# Does an HfO$_2$ cycle deposit the same dose on ZrO$_2$?

The cycle budget for a linear composition grade contains one thickness per A cycle, $h_A$, for the whole film. This assumes that an A cycle deposits the same number of A cations on every surface it meets. Here A is HfO$_2$ and B is ZrO$_2$.

## Where the assumption enters

Let $x=z/L$ be the B fraction of the cations at height $z$ in a film of thickness $L$. Let $v_A$ and $v_B$ be the film volumes per cation, oxygen included, and $r=v_B/v_A$. With additive volumes, a slice $dz$ holds

$$\frac{1-x}{(1-x)v_A+x\,v_B}\,dz$$

A cations per unit area.

An A cycle on pure A deposits $\sigma_A$ cations per unit area, so $h_A=v_A\sigma_A$. **The assumption enters now:** dividing the slice by $\sigma_A$ at every $x$ gives

$$N_A^{(0)}=\frac{L}{h_A}F(r),\qquad F(r)=\int_0^1\frac{1-x}{1+(r-1)x}\,dx=\frac{r\ln r}{(r-1)^2}-\frac{1}{r-1}.$$

As $r\to1$, $F\to 1/2$ and $N_A^{(0)}\to L/(2h_A)$.

## Dropping it

Suppose that the surface met by an A pulse has the B fraction $x$ of the film at that height, and that A and B sites contribute to the dose in proportion to their share. The dose per A cycle is then

$$\sigma(x)=\sigma_A(1+\kappa x),\qquad \kappa>-1,$$

where $1+\kappa$ is the dose on pure B divided by the dose on pure A. The target profile and $L$ stay fixed, so the number of cycles must change:

$$N_A=\frac{L}{h_A}\int_0^1\frac{1-x}{[1+(r-1)x](1+\kappa x)}\,dx.$$

To first order in $\kappa$, $1/(1+\kappa x)$ becomes $1-\kappa x$. The correction is

$$\Delta N_A=-\kappa\,\frac{L}{h_A}\,G(r),\qquad G(r)=\int_0^1\frac{x(1-x)}{1+(r-1)x}\,dx=\frac{1/2-F(r)}{r-1}.$$

The integrand of $G$ is positive inside the interval, so a weaker dose on B ($\kappa<0$) calls for more A cycles. As $r\to1$, $G\to1/6$, and the relative correction $\Delta N_A/N_A^{(0)}$ tends to $-\kappa/3$.

Since $F=1/2-(r-1)G$, the two effects combine into

$$N_A\approx\frac{L}{h_A}\left[\frac12-(r-1+\kappa)\,G(r)\right].$$

To this order, the dose change $\kappa$ has the same weight as the volume mismatch $r-1$. Nearly equal cation volumes therefore do not make the dose correction small.

## Size for the HfO$_2$-to-ZrO$_2$ grade

Take a film of 20 nm. The model parameters are assumed: $h_A$ = 0.1 nm, $r$ = 1.02 and $\kappa$ = −0.1.

| Quantity | HfO$_2$ cycles |
|---|---|
| Equal volumes, constant dose | 100.0 |
| Shift from volume mismatch | -0.66 |
| Budget with constant dose, $N_A^{(0)}$ | 99.3 |
| First dose correction, $\Delta N_A$ | 3.30 |
| Full integral with variable dose | 102.8 |

The first correction is 3.3 % of the constant-dose budget. In this model it outweighs the shift from volume mismatch, because $|\kappa|>|r-1|$.

The first-order line touches the full cycle count at $\kappa=0$ and falls below it on both sides, with the larger gap where the dose on B is weaker. Both are plotted against $\kappa$, together with the constant-dose budget, for $L$ = 20 nm, $h_A$ = 0.1 nm and $r$ = 1.02.

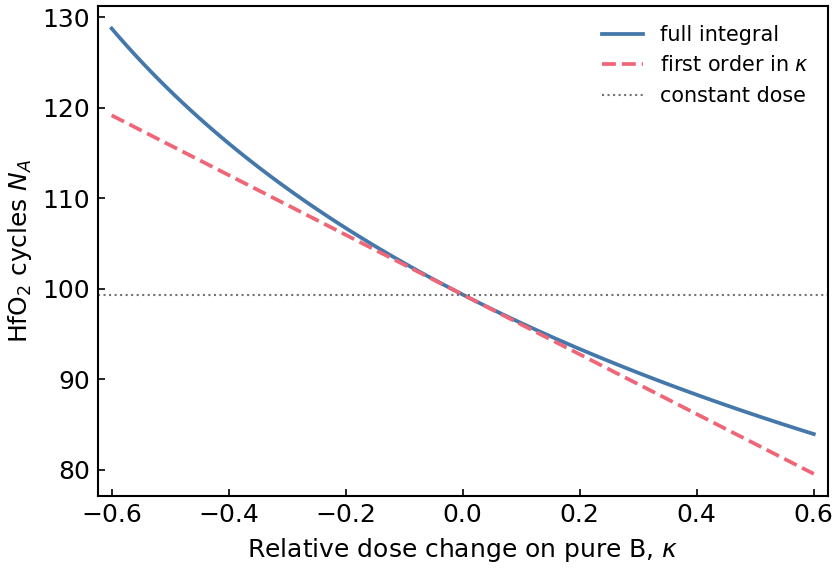

